Dear Jonas,

A surface wave can run along the boundary between your window and the plasma only if the electron density exceeds a threshold set by the drive frequency and the window's permittivity. The five problems below derive that threshold and apply it to your source at 2.45 GHz. I model the alumina window as a lossless half-space with an assumed relative permittivity εd = 9.8.

Conventions: SI units; e > 0 is the elementary charge and m the electron mass. The boundary is the plane z = 0, with dielectric at z < 0 and plasma at z > 0. Fields vary as exp[i(kx − ωt)] with real ω > 0 and k > 0, and do not depend on y. Both media are non-magnetic, and k₀ = ω/c. "Bound" means that the fields decay to zero away from the boundary on both sides.

PROBLEM 1. The plasma as a dielectric

A uniform plasma has electron density n, immobile ions, no collisions, no thermal motion and no static magnetic field. Find its relative permittivity εp for a weak field of frequency ω.

Solution. To first order in the field, the electron velocity v obeys

  m dv/dt = −eE, so −iωm v = −eE and v = −ieE/(mω).

The current density is J = −env = ine²E/(mω). Adding the displacement current gives

  J − iωε₀E = −iωε₀ [1 − ne²/(ε₀mω²)] E.

The bracket is the relative permittivity. With the critical density n_c defined by

  n_c = ε₀mω²/e²,

it reads

  εp = 1 − n/n_c.

It is negative when n > n_c.

PROBLEM 2. What the boundary demands

The dielectric has real εd > 0, and the boundary is sharp and carries no surface current. Which polarisation can be bound to it, and what condition must the decay constants satisfy?

Solution. With no dependence on y, Maxwell's equations split into two independent sets: one with E along y (TE) and one with H along y (TM). In a medium j with εj ≠ 0, the y component F of either set obeys

  d²F/dz² = (k² − εj k₀²) F.

Decay on both sides therefore requires real, positive constants κd and κp with

  κd² = k² − εd k₀², κp² = k² − εp k₀²,

and F varies as exp(κd z) in the dielectric and as exp(−κp z) in the plasma.

TE: E_y and H_x are continuous, and H_x is proportional to dE_y/dz with the same factor in both media. Hence κd = −κp, which two positive numbers cannot satisfy. The same equations hold for TE at εp = 0, so no TE wave is bound at any density.

TM: H_y is continuous, and so is

  E_x = −i (dH_y/dz)/(ωε₀εj).

With equal amplitudes of H_y at z = 0, continuity of E_x gives

  κd/εd = −κp/εp.

The left side is positive, so εp must be negative.

The case εp = 0 needs its own line for TM. Ampère's law in the plasma then reads ikH_y = 0, so H_y vanishes there. By continuity it vanishes at the boundary, and the decaying solution in the dielectric vanishes with it. No electromagnetic surface wave remains.

PROBLEM 3. The dispersion relation and its hidden condition

Find k from the TM condition, and determine for which εp the solution is bound.

Solution. Square κd εp = −κp εd and insert the decay constants:

  (k² − εd k₀²) εp² = (k² − εp k₀²) εd².

Collecting the terms in k² gives

  k² (εp² − εd²) = k₀² εd εp (εp − εd).

Since εp < 0 < εd, the factor εp − εd is not zero and can be divided out:

  k² (εp + εd) = k₀² εd εp.

The right side is not zero, so εp = −εd admits no solution. Otherwise

  k² = k₀² εd εp/(εd + εp).

Squaring discards a sign, so the decay constants must be checked. Substituting k² into their definitions gives

  κd² = −k₀² εd²/(εd + εp),
  κp² = −k₀² εp²/(εd + εp).

Both are positive exactly when εd + εp < 0. In that case the positive roots are

  κd = k₀ εd/√(−εd − εp), κp = −k₀ εp/√(−εd − εp),

and they satisfy κd/εd = −κp/εp, including its sign. A bound propagating wave therefore exists if and only if

  εp < −εd.

A merely negative εp does not suffice: for −εd < εp < 0 the formula gives k² < 0, contrary to a real k.

PROBLEM 4. From permittivity to density

Turn the condition into a minimum density. How does k change above it, and how can the density be obtained from a measured k?

Solution. Insert εp = 1 − n/n_c into εp < −εd:

  1 − n/n_c < −εd, hence n > n_min = n_c (1 + εd).

The "1" comes from the vacuum part of εp: the electrons must first cancel it, and then drive the permittivity down to −εd.

Write N = n/n_c. The dispersion relation becomes

  k²/k₀² = εd (N − 1)/(N − 1 − εd).

Its derivative with respect to N is −εd²/(N − 1 − εd)², so k falls as the density rises. It grows without bound as n approaches n_min from above, and it tends to k₀√εd, the wavenumber of a plane wave in the dielectric, as n → ∞.

The decay constant in the dielectric is κd = k₀ εd/√(N − 1 − εd). It also falls with density, so the wave reaches deeper into the dielectric as the plasma becomes denser.

Solving the dispersion relation for N gives the density from a measured wavenumber:

  n = n_c [1 + εd + εd²/(k²/k₀² − εd)], for k > k₀√εd.

PROBLEM 5. Your source

Take the drive frequency and window model stated at the start.
(a) Find n_c and n_min.
(b) Is there a surface wave at n = 3 × 10¹¹ cm⁻³? At n = 10¹² cm⁻³? Where there is one, find its wavelength and its decay lengths.
(c) A travelling surface wave is found to have a wavelength of 25 mm. What density does the model assign to the plasma?

Solution.

(a) With ω = 2πf,

  n_c = ε₀mω²/e² = 7.45 × 10¹⁰ cm⁻³,
  n_min = n_c (1 + εd) = 8.04 × 10¹¹ cm⁻³.

The threshold is 10.8 times the critical density. Since the plasma frequency grows as √n, it equals f√(1 + εd) = 8.05 GHz at the threshold.

(b) At the lower density, εp = −3.03. This is negative, so a plane wave cannot propagate in the plasma. But εd + εp = 6.77 is positive, so there is no bound surface wave either. This plasma lies in the gap n_c < n < n_min.

At the higher density, εp = −12.4 and εd + εp = −2.63. The sum is negative, so the wave exists. Its properties are:

  wavenumber: k = 6.81 k₀
  wavelength: 2π/k = 18.0 mm
  decay length of the field in the dielectric: 1/κd = 3.22 mm
  decay length of the field in the plasma: 1/κp = 2.54 mm

The wavelength is shorter than the 39.1 mm of a plane wave in the same dielectric, as k > k₀√εd requires. The field decays faster in the plasma than in the dielectric because κp/κd = −εp/εd exceeds 1.

(c) The measured wavelength gives k²/k₀² = 24.0, which is larger than εd, so the inversion formula applies:

  n = 1.31 × 10¹² cm⁻³.

This lies above n_min, as it must for a bound wave.

Wavelength is the varied quantity in the plot, which shows the density that the model assigns to the plasma at fixed f = 2.45 GHz and εd = 9.8. The curve starts close to n_min, well above n_c, and steepens as the wavelength grows, so the same error in a measured wavelength shifts the density more for a long wave than for a short one.

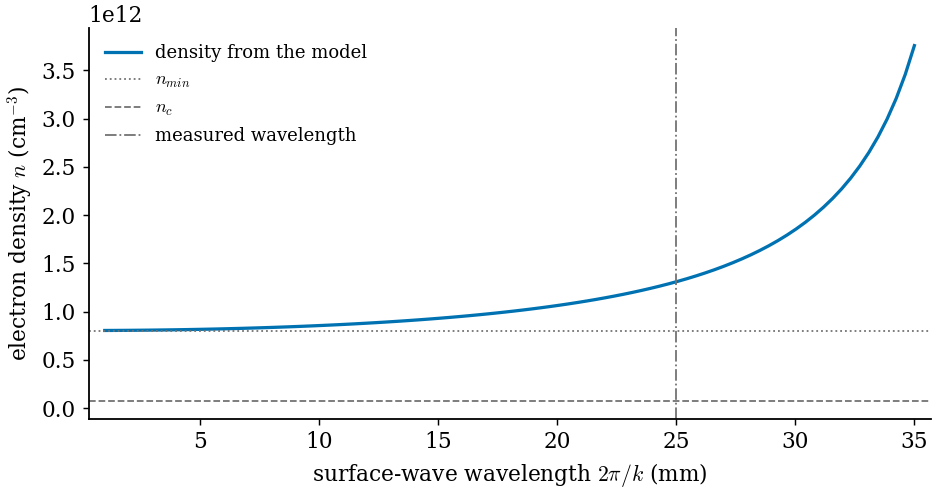

For your model window, then, the density to reach is n_min = 8.04 × 10¹¹ cm⁻³. Exceeding n_c alone makes the plasma opaque to plane waves; exceeding n_c (1 + εd) lets the boundary guide a wave.

Yours,
Clara